\section*{Potential picked up by a floating body near an aggressor and a ground via}

\subsection*{Model and conventions}

Two parallel vias cross a silicon wafer from face to face. The aggressor carries a signal, and its axis is the origin of the $(x,y)$ plane. The ground via has its axis at $(s,0)$. Each via meets the silicon on a cylinder of radius $b$, called its electrode. A point in the silicon lies at distance $r_a$ from the aggressor axis and $r_g$ from the ground axis. If $\theta$ is the polar angle of the point, measured at the aggressor from the direction of the ground via, then
\begin{equation}
r_g^2=r_a^2+s^2-2r_a s\cos\theta .
\label{eq:geom}
\end{equation}
Voltages are phasors with time factor $e^{j\omega t}$, where $\omega=2\pi f>0$, and are measured from the metal of the ground via. Currents, capacitances and admittances are per unit length of via. The premises are these.

\begin{enumerate}
\item The silicon is homogeneous and ohmic up to the electrodes, with conductivity $\sigma$, permittivity $\varepsilon$ and no depletion layer. Induction is left out, so $\mathbf{E}=-\nabla\phi$, and each metal core is an equipotential.
\item No conduction or displacement current crosses the wafer faces or escapes to infinity. The wafer is laterally unbounded and has no contact besides the two vias.
\item The electrodes are thin, $b\ll s$. Each via is represented by a line source on its axis, and its silicon-side voltage is the average of $\phi$ around its electrode. These averages are $U_a$ for the aggressor and $U_g$ for the ground via.
\item The device is a floating conductor. It draws no net current, and its reaction on the vias and on the distant potential is left out.
\end{enumerate}

At each prompt marked \textbf{Predict}, write down an answer before reading on.

\subsection*{Problem 1. The potential of one via}

A single via sends a current $I$ into the silicon. Find the potential around it.

\paragraph{Solution.}
Conduction and displacement current add to the total current density
\begin{equation}
\mathbf{J}=-\kappa\nabla\phi,\qquad \kappa=\sigma+j\omega\varepsilon .
\end{equation}
Charge conservation and Gauss's law give $\nabla\cdot\mathbf{J}=0$. Since $\kappa$ is uniform, $\phi$ obeys Laplace's equation. A potential that does not depend on depth drives no current through the wafer faces, so it meets the face condition of premise 2 and the problem is two-dimensional.

\begin{quote}
\textbf{Predict.} Can the potential of this via be set to zero at infinity?
\end{quote}

The current spreads evenly over a circle of circumference $2\pi r$, so $-\kappa\,d\phi/dr=I/(2\pi r)$. Integration gives
\begin{equation}
\phi(r)=\text{const}-\frac{I}{2\pi\kappa}\ln\frac{r}{\ell},
\label{eq:single}
\end{equation}
where $\ell$ is an arbitrary reference length. The logarithm grows without bound, so no choice of the constant makes $\phi$ vanish at infinity. The constant has to be fixed by the electrodes.

\subsection*{Problem 2. Adding the return path}

The aggressor sends a current $I_a$ into the silicon and the ground via sends $I_g$. Find the combined potential and its value far from the pair.

\paragraph{Solution.}
Laplace's equation is linear, so two terms of the form \eqref{eq:single} add, with one common constant $\phi_0$:
\begin{equation}
\phi=\phi_0-\frac{1}{2\pi\kappa}\left(I_a\ln\frac{r_a}{\ell}+I_g\ln\frac{r_g}{\ell}\right).
\end{equation}

\begin{quote}
\textbf{Predict.} Which premise ties $I_g$ to $I_a$, and what then happens to $\ell$?
\end{quote}

A circle enclosing both vias carries the outward current $I_a+I_g$. By premise 2 this current is zero, so $I_a=-I_g=I$. The length $\ell$ cancels:
\begin{equation}
\phi=\phi_0+\frac{I}{2\pi\kappa}\ln\frac{r_g}{r_a}.
\label{eq:pair}
\end{equation}
Far from the pair $r_g/r_a\to1$, so $\phi_0$ is the potential of the distant silicon.

\subsection*{Problem 3. The silicon-side voltages}

Express $\phi_0$ and $I$ through $U_a$ and $U_g$, and find the admittance of the silicon between the electrodes.

\paragraph{Solution.}
Premise 3 calls for the average of a logarithm around a circle. Take a circle of radius $p$ whose centre is at distance $R>p$ from a line source, and let $\psi$ be the angle at the centre, measured from the direction of the source. A point on the circle is at distance $r=R\,|1-(p/R)e^{j\psi}|$ from the source. The real part of the power series of the logarithm gives
\begin{equation}
\ln r=\ln R-\sum_{m=1}^{\infty}\frac{1}{m}\left(\frac{p}{R}\right)^{m}\cos m\psi ,
\label{eq:series}
\end{equation}
with $r$ and $R$ in the same unit. Each cosine averages to zero, so the average of $\ln r$ is $\ln R$, its value at the centre.

On the aggressor electrode $r_a=b$ and $\ln r_g$ averages to $\ln s$. On the ground electrode the roles are exchanged. With the abbreviation $L=\ln(s/b)$, equation \eqref{eq:pair} yields
\begin{equation}
U_a=\phi_0+\frac{IL}{2\pi\kappa},\qquad
U_g=\phi_0-\frac{IL}{2\pi\kappa}.
\end{equation}

\begin{quote}
\textbf{Predict.} If $U_g=0$, is the distant silicon at zero potential too?
\end{quote}

The sum and the difference of the two equations give
\begin{equation}
\phi_0=\frac{U_a+U_g}{2},\qquad I=Y\,(U_a-U_g),\qquad Y=\frac{\pi\kappa}{L}.
\label{eq:solved}
\end{equation}
With $U_g=0$ the distant silicon therefore sits at $U_a/2$. The admittance is that of a conductance and a capacitance in parallel:
\begin{equation}
Y=G+j\omega C_s,\qquad G=\frac{\pi\sigma}{L},\qquad C_s=\frac{\pi\varepsilon}{L}.
\label{eq:GC}
\end{equation}

\subsection*{Problem 4. What a floating body senses}

Model the device as a conducting cylinder of radius $p$ that runs through the wafer parallel to the vias and touches neither. Find its potential $\phi_f$.

\paragraph{Solution.}
The undisturbed potential \eqref{eq:pair} varies around the rim of the body, whereas a conductor is an equipotential. The body must therefore add a disturbance $\phi_d$. In polar coordinates $(\rho,\psi)$ about its centre, the solution of Laplace's equation outside the body with no growing powers is
\begin{equation}
\phi_d=A_0\ln\frac{\rho}{p}+\sum_{m=1}^{\infty}\left(\frac{p}{\rho}\right)^{m}\left(A_m\cos m\psi+B_m\sin m\psi\right).
\end{equation}
An additive constant is absent because premise 4 leaves the distant potential unchanged.

\begin{quote}
\textbf{Predict.} Which coefficient is fixed by the word ``floating'', and what is left of $\phi_d$ after averaging around the rim?
\end{quote}

The logarithmic term carries the net current $-2\pi\kappa A_0$. The angular terms carry none, and neither does the undisturbed field, whose sources lie outside the body. Floating thus means $A_0=0$, and the remaining terms average to zero on the rim.

The potential of the body equals the rim average of the total potential, which is now the rim average of \eqref{eq:pair}. By \eqref{eq:series} this is the value of \eqref{eq:pair} at the centre. Hence $\phi_f$ does not depend on $p$, and the body can be treated as a floating point that reads the undisturbed potential.

\subsection*{Problem 5. The pickup fraction}

Find $\phi_f$ for a floating point at distances $r_a$ and $r_g$ from the axes.

\paragraph{Solution.}

\begin{quote}
\textbf{Predict.} At fixed $U_a$ and $U_g$, does raising the conductivity or the frequency change $\phi_f$?
\end{quote}

Equation \eqref{eq:solved} gives $I/(2\pi\kappa)=(U_a-U_g)/(2L)$, in which $\kappa$ has cancelled. Inserting this and $\phi_0$ into \eqref{eq:pair} gives
\begin{equation}
\phi_f=\frac{U_a+U_g}{2}+\frac{U_a-U_g}{2L}\ln\frac{r_g}{r_a}.
\label{eq:sym}
\end{equation}
Write $(U_a+U_g)/2=U_g+(U_a-U_g)/2$ and collect the terms in $U_a-U_g$:
\begin{equation}
\phi_f=U_g+\eta\,(U_a-U_g),
\label{eq:general}
\end{equation}
\begin{equation}
\boxed{\;\eta=\frac12+\frac{\ln(r_g/r_a)}{2\ln(s/b)}
=\frac{\ln\left[s\,r_g/(b\,r_a)\right]}{2\ln(s/b)}\;}
\label{eq:eta}
\end{equation}
When the ground electrode holds its silicon side at $U_g=0$, the floating point sees the fraction $\eta$ of the aggressor silicon-side voltage: $\phi_f=\eta\,U_a$. Under premises 1 to 4 this fraction is set by geometry and is independent of $\sigma$, $\varepsilon$ and $\omega$.

Three checks follow from \eqref{eq:eta}. Putting $r_a=b$ and $r_g=s$ gives $\eta=1$. Putting $r_a=s$ and $r_g=b$ gives $\eta=0$. Exchanging $r_a$ and $r_g$ turns $\eta$ into $1-\eta$, as the mirror symmetry of the pair requires.

\subsection*{Problem 6. Where the pickup is small}

Find the behaviour of $\eta$ far from the pair. Then find the region in which $\eta\le\eta_0$, for a chosen limit $0<\eta_0<1/2$.

\paragraph{Solution.}

\begin{quote}
\textbf{Predict.} Can the limit be met by moving the device far enough from the aggressor?
\end{quote}

For $r_a\gg s$, equation \eqref{eq:geom} gives $\ln(r_g/r_a)=-(s/r_a)\cos\theta+O(s^2/r_a^2)$. To first order in $s/r_a$,
\begin{equation}
\eta\simeq\frac12-\frac{s\cos\theta}{2Lr_a}.
\end{equation}
The fraction tends to $1/2$ in every direction, so a distant device fails the limit. By \eqref{eq:eta}, $\eta$ is below $1/2$ where the device is nearer to the ground via than to the aggressor, and above $1/2$ where the reverse holds.

The condition $\eta\le\eta_0$ is equivalent to
\begin{equation}
\frac{r_g}{r_a}\le k,\qquad k=\left(\frac{b}{s}\right)^{1-2\eta_0}<1 .
\end{equation}
Squaring gives $(x-s)^2+y^2\le k^2(x^2+y^2)$. Dividing by $1-k^2$ and completing the square in $x$ gives
\begin{equation}
\left(x-\frac{s}{1-k^2}\right)^2+y^2\le\left(\frac{ks}{1-k^2}\right)^2 .
\end{equation}
The limit is met in the silicon inside this disc, which contains the axis of the ground via. Subtracting the radius from the distance of the centre gives the closest approach of the disc to the aggressor axis:
\begin{equation}
r_{a,\min}=\frac{s}{1+k}.
\label{eq:rmin}
\end{equation}

\subsection*{Problem 7. Testing the thin-electrode premise}

Replace premise 3 by the requirement that each electrode be an equipotential circle, with any $s>2b$. Find the corresponding fraction $\eta_{\mathrm{eq}}$ and compare it with $\eta$.

\paragraph{Solution.}
Problem 6 showed that a fixed ratio of the distances to two line sources defines a circle whose centre is displaced from the source it encloses.

\begin{quote}
\textbf{Predict.} To make such circles coincide with the electrodes, should the sources move towards each other or apart?
\end{quote}

Place the sources at $(\delta,0)$ and $(s-\delta,0)$, and call the distances to them $\tilde r_a$ and $\tilde r_g$:
\begin{equation}
\tilde r_a^2=r_a^2+\delta^2-2r_a\delta\cos\theta,\qquad
\tilde r_g^2=r_a^2+(s-\delta)^2-2r_a(s-\delta)\cos\theta .
\end{equation}
Choose $\delta$ as the smaller root of $\delta(s-\delta)=b^2$:
\begin{equation}
\delta=\frac{s}{2}-\sqrt{\frac{s^2}{4}-b^2}.
\end{equation}
It is positive, so the sources move towards each other, and it is less than $b$, so they stay inside the electrodes. On the aggressor electrode, where $r_a=b$, this choice gives
\begin{equation}
\tilde r_a^2=\delta\,(s-2b\cos\theta),\qquad
\tilde r_g^2=(s-\delta)(s-2b\cos\theta).
\end{equation}
The ratio $\tilde r_g/\tilde r_a=\sqrt{(s-\delta)/\delta}=b/\delta$ is independent of $\theta$. By mirror symmetry it equals $\delta/b$ on the ground electrode. The steps of Problems 3 and 5 then apply with $L$ replaced by $\Lambda=\ln(b/\delta)$:
\begin{equation}
\eta_{\mathrm{eq}}=\frac12+\frac{\ln(\tilde r_g/\tilde r_a)}{2\Lambda},\qquad
\Lambda=\ln\frac{b}{\delta}=\cosh^{-1}\frac{s}{2b}.
\label{eq:eq}
\end{equation}
This function obeys Laplace's equation in the silicon, is bounded, and equals 1 on one electrode and 0 on the other. Expanding the square root for small $b/s$ gives
\begin{equation}
\frac{\delta}{s}=\frac{b^2}{s^2}+O\!\left(\frac{b^4}{s^4}\right),\qquad
\Lambda=L-\frac{b^2}{s^2}+O\!\left(\frac{b^4}{s^4}\right).
\end{equation}
Thus $\delta/s$ and $L-\Lambda$ are both of second order in $b/s$.

\subsection*{Problem 8. From the metal voltage to the silicon-side voltage}

Return to premise 3. The aggressor metal, at voltage $V$, is separated from the silicon by a lossless liner of permittivity $\varepsilon_{\mathrm{ox}}$ that fills the radii from $b-t$ to $b$. Find $\phi_f$ in two cases. In case A the ground via touches the silicon through an ohmic contact of zero resistance. In case B it has the same liner as the aggressor.

\paragraph{Solution.}
Equation \eqref{eq:single} holds for the angular average of the potential in the liner, with $\kappa$ replaced by $j\omega\varepsilon_{\mathrm{ox}}$. The voltage drop across a liner is therefore $I/(j\omega C_{\mathrm{ox}})$, where
\begin{equation}
C_{\mathrm{ox}}=\frac{2\pi\varepsilon_{\mathrm{ox}}}{\ln[b/(b-t)]}.
\label{eq:Cox}
\end{equation}
The current passes in series through the silicon and $n$ liners, with $n=1$ in case A and $n=2$ in case B. Thus $V=I/Y+nI/(j\omega C_{\mathrm{ox}})$. The share of $V$ that falls across the silicon is
\begin{equation}
D_n=\frac{U_a-U_g}{V}=\frac{j\omega C_{\mathrm{ox}}}{j\omega C_{\mathrm{ox}}+nY}
=\frac{C_{\mathrm{ox}}}{C_{\mathrm{ox}}+nC_s}\,\frac{jf/f_n}{1+jf/f_n},
\label{eq:D}
\end{equation}
with the corner frequency
\begin{equation}
f_n=\frac{nG}{2\pi\,(C_{\mathrm{ox}}+nC_s)}.
\label{eq:fn}
\end{equation}

\begin{quote}
\textbf{Predict.} In both cases $D_n\to0$ as $f\to0$. Does the pickup vanish in both?
\end{quote}

In case A, $U_g=0$ and $U_a=D_1V$, so \eqref{eq:general} gives
\begin{equation}
\phi_f=\eta\,D_1V .
\label{eq:A}
\end{equation}
In case B the return current lifts the silicon side of the ground via to $U_g=I/(j\omega C_{\mathrm{ox}})$, while $U_a=V-I/(j\omega C_{\mathrm{ox}})$. Then $U_a+U_g=V$, and \eqref{eq:sym} gives
\begin{equation}
\phi_f=\left[\frac12+\left(\eta-\frac12\right)D_2\right]V .
\label{eq:B}
\end{equation}
As $f\to0$ the pickup vanishes in case A. In case B it tends to $V/2$ at every position, because the silicon becomes an equipotential between two equal liner capacitances.

\subsection*{Problem 9. A device beside a fine-pitch pair}

Two vias of diameter 1~$\mu$m stand 5~$\mu$m apart, axis to axis. Take this diameter as that of the electrodes, so that any liner lies inside it. The centre of a floating device is 3~$\mu$m from the aggressor axis.

(a) Find the range of $\eta$ over all directions, and decide whether $\eta\le1/4$ can be met.

(b) Compare $\eta$ with $\eta_{\mathrm{eq}}$ at $\theta=0$, $\pi/2$ and $\pi$.

(c) Find the pickup in cases A and B for an aggressor amplitude of 1~V at 1~GHz. Use a model substrate with an assumed conductivity of 10~S/m and an assumed relative permittivity of 12, and a model liner with an assumed thickness of 50~nm and an assumed relative permittivity of 4.

\paragraph{Solution.}
(a) The electrode radius is $b=0.50$~$\mu$m, so $s/b=10$ and $L=2.30$.

\begin{quote}
\textbf{Predict.} Which direction gives the least pickup, and is that pickup above or below half of $U_a$ when $U_g=0$?
\end{quote}

By \eqref{eq:geom}, $r_g$ rises steadily from $s-r_a$ to $s+r_a$ as $\theta$ goes from 0 to $\pi$, and by \eqref{eq:eta} the fraction rises with it. The least pickup is on the line between the vias, and the greatest is on the side of the aggressor facing away from the ground via. Equations \eqref{eq:eta} and \eqref{eq:eq} give these values.

\begin{center}
\begin{tabular}{lcccc}
Position & $\theta$ & $r_g$ ($\mu$m) & $\eta$ & $\eta_{\mathrm{eq}}$ \\
\hline
Between the vias & $0$ & 2 & 0.412 & 0.410 \\
Beside the aggressor & $\pi/2$ & 5.83 & 0.644 & 0.643 \\
Behind the aggressor & $\pi$ & 8 & 0.713 & 0.709 \\
\end{tabular}
\end{center}

The fraction passes through $1/2$ where $r_g=r_a$, that is, where $\cos\theta=s/(2r_a)$. It is below $1/2$ within 33.6 degrees of the direction of the ground via. For $\eta_0=1/4$ we have $k=\sqrt{b/s}=0.316$, and \eqref{eq:rmin} requires $r_a\ge3.80$~$\mu$m. The device is closer than this, so no direction meets the limit.

Far from the pair the fraction $\eta$ tends to $1/2$ in all three directions, as the plot of \eqref{eq:eta} against $r_a$ for $s=5$~$\mu$m and $b=0.50$~$\mu$m shows. Only the curve for $\theta=0$, cut off at zero where it crosses the ground via, dips below $1/4$. It does so in a short stretch around that via, which begins at $r_a=3.80$~$\mu$m, beyond the device at 3~$\mu$m.

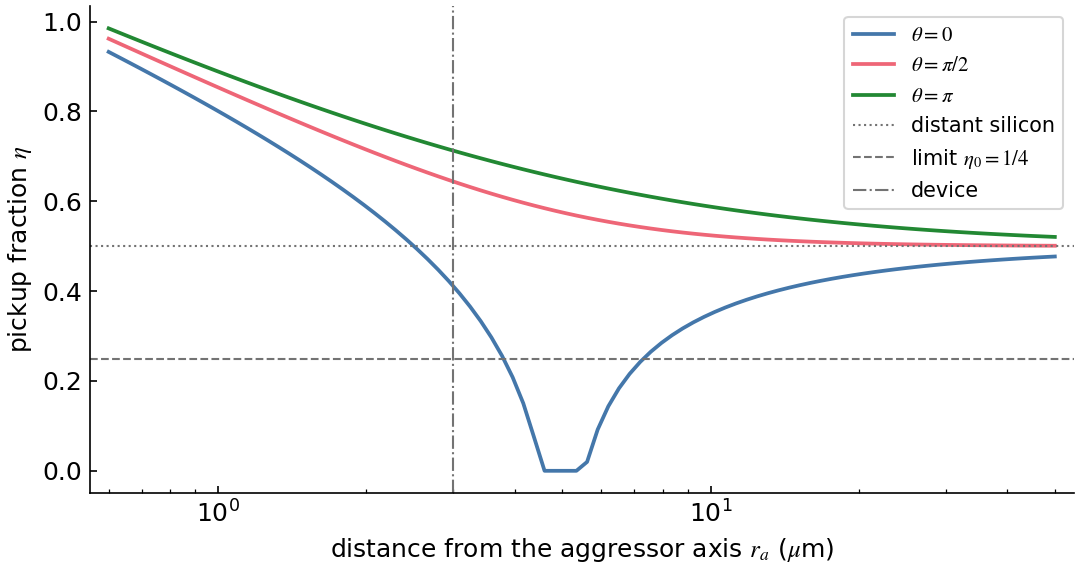

(b) For equipotential electrodes $\delta=50.5$~nm and $\Lambda=2.29$. At the three positions in the table, the largest difference between $\eta$ and $\eta_{\mathrm{eq}}$ is 0.0041, and each difference is less than one per cent of $\eta_{\mathrm{eq}}$.

(c) For the model parameters, \eqref{eq:GC} and \eqref{eq:Cox} give $G=13.6$~S/m, $C_s=145$~pF/m and $C_{\mathrm{ox}}=2.11$~nF/m. The corner frequencies \eqref{eq:fn} are $f_1=0.962$~GHz and $f_2=1.81$~GHz. At the signal frequency, \eqref{eq:D} gives $|D_1|=0.674$ and $D_2=0.206+0.372\,j$.

\begin{quote}
\textbf{Predict.} In which case does the position of the device matter more?
\end{quote}

Equations \eqref{eq:A} and \eqref{eq:B} give the amplitudes of the model.

\begin{center}
\begin{tabular}{lcc}
Position & $|\phi_f|$, case A (mV) & $|\phi_f|$, case B (mV) \\
\hline
Between the vias & 278 & 483 \\
Beside the aggressor & 434 & 532 \\
Behind the aggressor & 481 & 550 \\
\end{tabular}
\end{center}

Moving the device from between the vias to behind the aggressor raises the amplitude by 200~mV in case A and by 67~mV in case B. Position matters more in case A, and case A has the smaller pickup at all three positions.

The fraction $\eta$ itself contains none of the assumed parameters. With the silicon side of the ground via at zero, the device 3~$\mu$m from the aggressor picks up between 41.2 and 71.3 per cent of the aggressor silicon-side voltage, depending on its direction.